Dear colleague,

Five readings of the chemical potential of a gated two-dimensional channel are enough to fix, within Hartree–Fock theory, the effective mass of its electrons, the permittivity around them, and the density at which the pressure of the electron gas vanishes. I derive the pressure first, then invert the readings, and then carry their errors through to each result. The channel is a model system, and the readings are made for this exercise and rounded as data are.

## The readings

Let $n$ be the number of electrons per area and $e$ the elementary charge. Let $\mu(n)$ be the chemical potential, counted from the band edge, of the electron gas when a uniform positive charge in its own plane neutralises it. Moving that charge to the gate costs the energy $\tfrac12(en)^2/C$ per area, where $C$ is the geometric capacitance per area. The derivative of this energy with respect to $n$ adds to $\mu$, so the gate voltage $V_g$ obeys

$$eV_g=E+\mu(n)+\frac{e^2n}{C}.\tag{1}$$

The unknown constant $E$ collects the position of the band edge and the work function of the gate. I write $C=\epsilon_0/d$, with $\epsilon_0$ the vacuum permittivity and an assumed vacuum-equivalent thickness $d$ of 2 nm. The table gives what remains after the capacitor term has been subtracted, $y=eV_g-e^2n/C$. The densities are $n=n_rx^2$, with $n_r$ = 5.0 × 10¹¹ cm$^{-2}$ and equally spaced $x$.

| $x$ | $n$ (cm$^{-2}$) | $y$ (meV) |
|---|---|---|
| 2 | 2.00 × 10¹² | 23.5 |
| 3 | 4.50 × 10¹² | 32.6 |
| 4 | 8.00 × 10¹² | 54.7 |
| 5 | 1.25 × 10¹³ | 88.3 |
| 6 | 1.80 × 10¹³ | 133.5 |

I take the errors of the five values of $y$ to be independent and Gaussian, with zero mean and a standard deviation $\sigma$ of 0.3 meV that includes the rounding. The densities carry no random error, and their calibration is treated separately below.

## The energy of the gas

The electrons occupy one isotropic parabolic valley of mass $m$, with both spin directions equally filled, at zero temperature. They repel one another with the potential $q^2/r$, where $q^2=e^2/4\pi\epsilon_0\kappa$ and $\kappa$ is a uniform relative permittivity. The channel has zero thickness, and the gate acts through Eq. (1) without altering this interaction. The state is the Slater determinant of plane waves filling the Fermi sea, and the energy is the expectation value in that state. These premises define the model to which the inferred parameters belong.

I keep the dimension $D$, equal to 2 or 3, open, so that $n$ is a number per area or per volume. Counting states gives $k_F^2=2\pi n$ for $D=2$ and $k_F^3=3\pi^2n$ for $D=3$. The average of $\tfrac12\hbar^2k^2/m$ over the Fermi sea is the kinetic energy per electron,

$$\varepsilon_{\rm kin}=\frac{D}{2(D+2)}\,\frac{\hbar^2k_F^2}{m}.\tag{2}$$

The direct Coulomb energy cancels against the terms containing the background. The exchange energy per electron, $\varepsilon_{\rm x}$, remains:

$$n\varepsilon_{\rm x}=-\int\frac{d^Dk}{(2\pi)^D}\int\frac{d^Dk'}{(2\pi)^D}\,v(\lvert\mathbf k-\mathbf k'\rvert).\tag{3}$$

Both integrals run over the Fermi sea, and the factor 2 for spin has cancelled the factor 1/2 for pairs. The Fourier transform of the interaction is $v(p)=2\pi q^2/p$ in two dimensions and $4\pi q^2/p^2$ in three.

Adding electrons at the Fermi surface enlarges both domains of integration in Eq. (3). Hence $d(n\varepsilon_{\rm x})/dn=\Sigma$, where $\Sigma$ is minus the inner integral with $\mathbf k$ on the Fermi surface. To evaluate it, put $\mathbf p=\mathbf k'-\mathbf k$ and let $\theta$ be the angle between $\mathbf p$ and the inward normal. The sea then extends to $p=2k_F\cos\theta$, and the factor $p^{D-1}$ of the volume element cancels the denominator of $v$:

$$\Sigma_{2}=-\frac{q^2}{2\pi}\int_{-\pi/2}^{\pi/2}2k_F\cos\theta\,d\theta=-\frac{2q^2k_F}{\pi},$$

$$\Sigma_{3}=-\frac{q^2}{\pi}\int_0^{\pi/2}2k_F\cos\theta\,\sin\theta\,d\theta=-\frac{q^2k_F}{\pi}.$$

Since $\Sigma\propto n^{1/D}$, integration from zero density gives $\varepsilon_{\rm x}=D\Sigma/(D+1)$, that is,

$$\varepsilon_{\rm x}=-\frac{4q^2k_F}{3\pi}\quad(D=2),\qquad \varepsilon_{\rm x}=-\frac{3q^2k_F}{4\pi}\quad(D=3).\tag{4}$$

## Pressure and equilibrium density

Let $\varepsilon=\varepsilon_{\rm kin}+\varepsilon_{\rm x}$, and compress the background together with the electrons. The volume per electron is $1/n$, so the pressure is $P=-d\varepsilon/d(1/n)=n^2\,d\varepsilon/dn$; in two dimensions it is a force per length. With $\varepsilon_{\rm kin}\propto n^{2/D}$ and $\varepsilon_{\rm x}\propto n^{1/D}$ we obtain

$$P=\frac{n}{3}\left(2\varepsilon_{\rm kin}+\varepsilon_{\rm x}\right)\quad(D=3),\qquad P=n\left(\varepsilon_{\rm kin}+\frac{\varepsilon_{\rm x}}{2}\right)\quad(D=2).\tag{5}$$

The kinetic term pushes outward and the exchange term pulls inward. In both dimensions they balance when $\varepsilon_{\rm x}=-2\varepsilon_{\rm kin}$, which defines the equilibrium density $n_{\rm eq}$ and the energy per electron $\varepsilon_{\rm eq}$. Because $\mu=d(n\varepsilon)/dn=\varepsilon+P/n$, the chemical potential at that density equals $\varepsilon_{\rm eq}$.

Introduce the effective Bohr radius $a_B=\hbar^2/mq^2$ and the effective Rydberg energy ${\rm Ry}^*=q^2/2a_B$. Let $r_sa_B$ be the radius of the disc or sphere that holds one electron on average. Adding Eq. (2) to Eq. (4) then gives

$$\frac{\varepsilon}{{\rm Ry}^*}=\frac{\lambda}{r_s^2}-\frac{B}{r_s}=\lambda\left(\frac1{r_s}-\frac{B}{2\lambda}\right)^2-\frac{B^2}{4\lambda}.\tag{6}$$

The completed square shows that the zero of the pressure is the minimum of the energy, with $r_{\rm eq}=2\lambda/B$ and $\varepsilon_{\rm eq}=-(B^2/4\lambda)\,{\rm Ry}^*$.

| | $D=2$ | $D=3$ |
|---|---|---|
| $k_Fa_Br_s$ | $\sqrt2$ | $(9\pi/4)^{1/3}$ |
| $\lambda$ | 1 | $\frac35(9\pi/4)^{2/3}$ = 2.21 |
| $B$ | $\frac{8\sqrt2}{3\pi}$ = 1.20 | $\frac{3}{2\pi}(9\pi/4)^{1/3}$ = 0.916 |
| $r_{\rm eq}$ | $\frac{3\pi}{4\sqrt2}$ = 1.67 | $\frac{4\pi}{5}(9\pi/4)^{1/3}$ = 4.82 |
| $\varepsilon_{\rm eq}/{\rm Ry}^*$ | $-\frac{32}{9\pi^2}$ = −0.36 | $-\frac{15}{16\pi^2}$ = −0.095 |

For the free-electron mass $m_e$ and $\kappa=1$, the three-dimensional minimum lies at −1.29 eV per electron, counted from the infinitely dilute gas with its background. In your channel the gate sets the density, and $n_{\rm eq}$ is the point at which the pressure of Eq. (5) changes from negative to positive as $n$ rises. The entries of the table contain neither $m$ nor $\kappa$, so the readings have to supply the two scales $a_B$ and ${\rm Ry}^*$.

## Inverting the readings

In two dimensions $\mu=\tfrac12\hbar^2k_F^2/m+\Sigma_2$. With $k_F=x\sqrt{2\pi n_r}$, Eq. (1) makes $y$ a quadratic in $x$:

$$y=E+\alpha x^2-\beta x,\qquad \alpha=\frac{\pi\hbar^2n_r}{m},\qquad \beta=\frac{e^2\sqrt{2\pi n_r}}{2\pi^2\epsilon_0\kappa}.\tag{7}$$

Thus $\alpha$ measures the mass and $\beta$ the permittivity. In these terms $\varepsilon_{\rm kin}=\alpha x^2/2$ and $\varepsilon_{\rm x}=-2\beta x/3$, and Eq. (5) gives

$$\frac Pn=\frac{\alpha x^2}{2}-\frac{\beta x}{3},\qquad n_{\rm eq}=n_r\left(\frac{2\beta}{3\alpha}\right)^2,\qquad \varepsilon_{\rm eq}=-\frac{2\beta^2}{9\alpha}.\tag{8}$$

For equal independent Gaussian errors, the most likely parameters minimise the sum of squared residuals. To find them, collect the readings into a vector $\mathbf y$ and expand it in five mutually orthogonal vectors:

| $\nu$ | $\mathbf u_\nu$ | $\mathbf u_\nu\cdot\mathbf u_\nu$ |
|---|---|---|
| 0 | (1, 1, 1, 1, 1) | 5 |
| 1 | (−2, −1, 0, 1, 2) | 10 |
| 2 | (2, −1, −2, −1, 2) | 14 |
| 3 | (−1, 2, 0, −2, 1) | 10 |
| 4 | (1, −4, 6, −4, 1) | 70 |

The coefficients are $c_\nu=\mathbf u_\nu\cdot\mathbf y/(\mathbf u_\nu\cdot\mathbf u_\nu)$. With $t=x-4$, the first three vectors are the values of $1$, $t$ and $t^2-2$ at the five points. Equation (7) can be written in the same functions:

$$y=(E+18\alpha-4\beta)+(8\alpha-\beta)\,t+\alpha\,(t^2-2).$$

The model therefore spans $\mathbf u_0$, $\mathbf u_1$ and $\mathbf u_2$, and the best fit is the projection of $\mathbf y$ on them. Matching coefficients gives

$$\alpha=c_2,\qquad \beta=8c_2-c_1,\qquad E=c_0-4c_1+14c_2.\tag{9}$$

Your readings yield $c_0$ = 66.52 meV, $c_1$ = 27.57 meV and $c_2$ = 5.979 meV. It follows that $\alpha$ = 5.98 meV, $\beta$ = 20.3 meV and $E$ = 39.9 meV. Solving Eq. (7) for the parameters, I find $m/m_e$ = 0.200 and $\kappa$ = 8.02, so that $a_B$ = 2.12 nm and ${\rm Ry}^*$ = 42.3 meV. By Eq. (8) the pressure vanishes at 2.55 × 10¹² cm$^{-2}$, where the energy per electron is −15.3 meV.

The two remaining coefficients test the fit. The residual vector is $c_3\mathbf u_3+c_4\mathbf u_4$, so its squared length in units of $\sigma^2$ is

$$\chi^2=\frac{10c_3^2+70c_4^2}{\sigma^2}.$$

If the model holds, this is the sum of the squares of two independent standard Gaussian variables, and the probability of exceeding a given value is $\exp(-\chi^2/2)$. The readings give $\chi^2$ = 2.58 and a probability of 0.27, so their scatter is consistent with the stated $\sigma$.

The fitted scales also allow a comparison with the fully spin-polarised determinant. Polarisation multiplies $k_F$ by $\sqrt2$, which doubles $\varepsilon_{\rm kin}$ and multiplies $\varepsilon_{\rm x}$ by $\sqrt2$. By Eq. (6) the unpolarised state has the lower energy for $r_s<1/[(\sqrt2-1)B]$ = 2.01. The lowest of your densities corresponds to $r_s$ = 1.88, so with the fitted parameters all five readings satisfy this condition.

## How the random errors carry through

The errors $\delta y_i$ of the readings obey $\langle\delta y_i\,\delta y_{i'}\rangle=\sigma^2\delta_{ii'}$. Inserting this in the definition of $c_\nu$ and using the orthogonality of the vectors shows that different coefficients are uncorrelated and that

$$\langle\delta c_\nu^2\rangle=\frac{\sigma^2}{\mathbf u_\nu\cdot\mathbf u_\nu}.\tag{10}$$

Variances therefore add once a result is expressed through the $c_\nu$. For the three parameters of Eq. (9),

$$\sigma_\alpha^2=\frac{\sigma^2}{14},\qquad \sigma_\beta^2=\left(\frac{8^2}{14}+\frac1{10}\right)\sigma^2,\qquad \sigma_E^2=\left(\frac15+\frac{16}{10}+14\right)\sigma^2.$$

The standard deviations are 0.080 meV for $\alpha$, 0.65 meV for $\beta$ and 1.2 meV for $E$. Both $\alpha$ and $\beta$ contain $c_2$, which gives them the covariance $8\sigma^2/14$ and a correlation coefficient of 0.989. An error that raises the fitted kinetic term thus tends to raise the magnitude of the fitted exchange term as well.

Each of $m$, $\kappa$, $n_{\rm eq}$ and $\varepsilon_{\rm eq}$ has the form $Z\propto\alpha^j\beta^l$. To first order in the errors, the order to which I work from here on,

$$\frac{\delta Z}{Z}=j\,\frac{\delta\alpha}{\alpha}+l\,\frac{\delta\beta}{\beta}=\left(\frac j\alpha+\frac{8l}{\beta}\right)\delta c_2-\frac l\beta\,\delta c_1.$$

Equation (10) then gives

$$\left(\frac{\sigma_Z}{Z}\right)^2=\sigma^2\left[\frac1{14}\left(\frac j\alpha+\frac{8l}{\beta}\right)^2+\frac{l^2}{10\beta^2}\right].\tag{11}$$

When $j$ and $l$ have opposite signs, the two terms in the round bracket work against each other. For the equilibrium density, with $j=-2$ and $l=2$, the relative error is 3.8 %. Treating $\alpha$ and $\beta$ as independent would give the larger value 6.9 %, so the covariance has to be reported with the two parameters.

The pressure is linear in the coefficients, $P/n=(x^2/2-8x/3)\,c_2+(x/3)\,c_1$, and its variance follows in the same way:

$$\sigma_{P/n}^2=\sigma^2\left[\frac1{14}\left(\frac{x^2}{2}-\frac{8x}{3}\right)^2+\frac{x^2}{90}\right].\tag{12}$$

| $x$ | $r_s$ | $P/n$ (meV) | random error (meV) |
|---|---|---|---|
| 2 | 1.88 | -1.55 | 0.27 |
| 3 | 1.25 | 6.64 | 0.30 |
| 4 | 0.941 | 20.82 | 0.25 |
| 5 | 0.753 | 40.97 | 0.17 |
| 6 | 0.627 | 67.10 | 0.25 |

The inferred pressure is negative at the first density and positive at the second, in each case by more than five times its random error. The zero of the pressure is therefore bracketed by the first two readings.

The pressure divided by the density, $P/n$ of Eq. (8), is plotted against $n$ for the fitted $\alpha$ = 5.98 meV and $\beta$ = 20.3 meV, with curves one random error of Eq. (12) above and below it. It changes sign at $n_{\rm eq}$ = 2.55 × 10¹² cm$^{-2}$, between the densities of the first two readings. The outer curves cross zero about 4 % to either side, which is the random error of $n_{\rm eq}$.

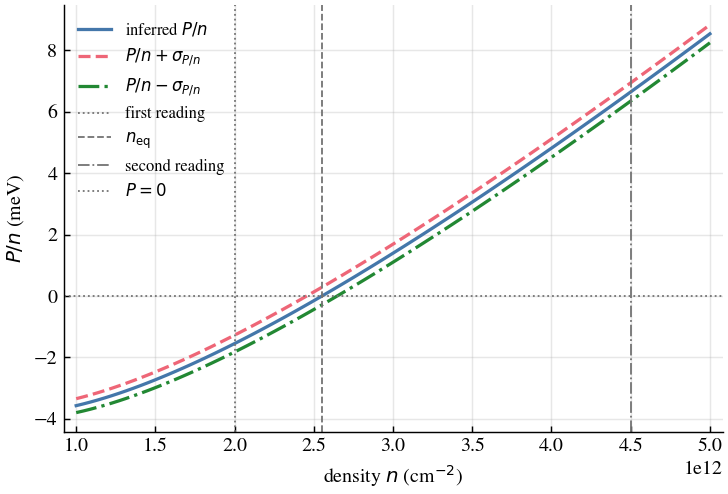

## How calibration errors carry through

Suppose that the true densities are $1+\eta$ times the listed ones, and that the true capacitor term is $1+\zeta$ times the one subtracted. Thus $\eta$ is the error of the density scale, and $\zeta$ is the error of the ratio $n/C$. The subtracted term is $Gx^2$, with $G=e^2n_r/C$ = 181 meV. In terms of the true parameters the readings then follow

$$y=E+\left[(1+\eta)\,\alpha+\zeta G\right]x^2-\sqrt{1+\eta}\;\beta x.$$

This is again a quadratic in $x$. It leaves $c_3$, $c_4$ and $\chi^2$ unchanged, so the quality of the fit cannot reveal either error. The fit returns the square bracket in place of $\alpha$, and $\sqrt{1+\eta}\,\beta$ in place of $\beta$. The fitted value of $Z$ differs from the true one by

$$\frac{\delta Z}{Z}=\left(j+\frac l2\right)\eta+j\,\frac G\alpha\,\zeta.\tag{13}$$

The density scale drops out of $\varepsilon_{\rm eq}$, for which $j+l/2=0$. The capacitor term drops out of $\kappa$, for which $j=0$. In the other cases $\zeta$ is amplified by $G/\alpha$ = 30.3, and by twice that factor in $n_{\rm eq}$.

I assume standard deviations of 1 % for $\eta$ and 0.1 % for $\zeta$, with the two independent of each other and of the random errors. Equations (11) and (13) then give the following relative standard deviations, whose squares add to the square of the total.

| $Z$ | $j$ | $l$ | random (%) | from $\eta$ (%) | from $\zeta$ (%) | total (%) |
|---|---|---|---|---|---|---|
| $m$ | −1 | 0 | 1.3 | 1.0 | 3.0 | 3.5 |
| $\kappa$ | 0 | −1 | 3.2 | 0.5 | 0 | 3.2 |
| $n_{\rm eq}$ | −2 | 2 | 3.8 | 1.0 | 6.1 | 7.2 |
| $\varepsilon_{\rm eq}$ | −1 | 2 | 5.1 | 0 | 3.0 | 5.9 |

The number of valleys is a further premise that the residuals cannot test. With $g$ equally filled valleys and no exchange between them, $k_F^2=2\pi n/g$, so Eq. (7) holds with $m$ replaced by $gm$ and $\kappa$ by $\sqrt g\,\kappa$. The readings fix these two products. Equation (8) is written in $\alpha$ and $\beta$, so the inferred pressure, equilibrium density and equilibrium energy are the same for every $g$.

## What the readings establish

For one valley, the model channel has $m/m_e$ = 0.200 ± 0.007 and $\kappa$ = 8.02 ± 0.26. Its Hartree–Fock pressure vanishes at 2.55 × 10¹² cm$^{-2}$, with a standard deviation of 1.8 × 10¹¹ cm$^{-2}$. The energy per electron there is -15.3 ± 0.9 meV.

A three-dimensional gas with the same $m$ and $\kappa$ has its equilibrium at $n=3/[4\pi(r_{\rm eq}a_B)^3]$ = 2.2 × 10¹⁷ cm$^{-3}$, with an energy per electron of -4.0 meV. That density is proportional to $a_B^{-3}$ and hence to $(\beta/\alpha)^3$, so its relative error is 3/2 times that of the two-dimensional one, or 11 %. The energy is proportional to ${\rm Ry}^*$ in both dimensions and keeps its relative error of 5.9 %.

The random errors are the largest contribution for $\kappa$ and $\varepsilon_{\rm eq}$, and averaging $N$ independent sweeps divides them by $\sqrt N$. For $m$ and $n_{\rm eq}$ the capacitor term is the largest contribution, and no amount of averaging brings the error of $n_{\rm eq}$ below 6.1 %. To reduce the contribution of $\zeta$ to the present random error of the equilibrium density, you need to know the ratio $n/C$ to 0.062 %.

With best regards,

Your colleague in theory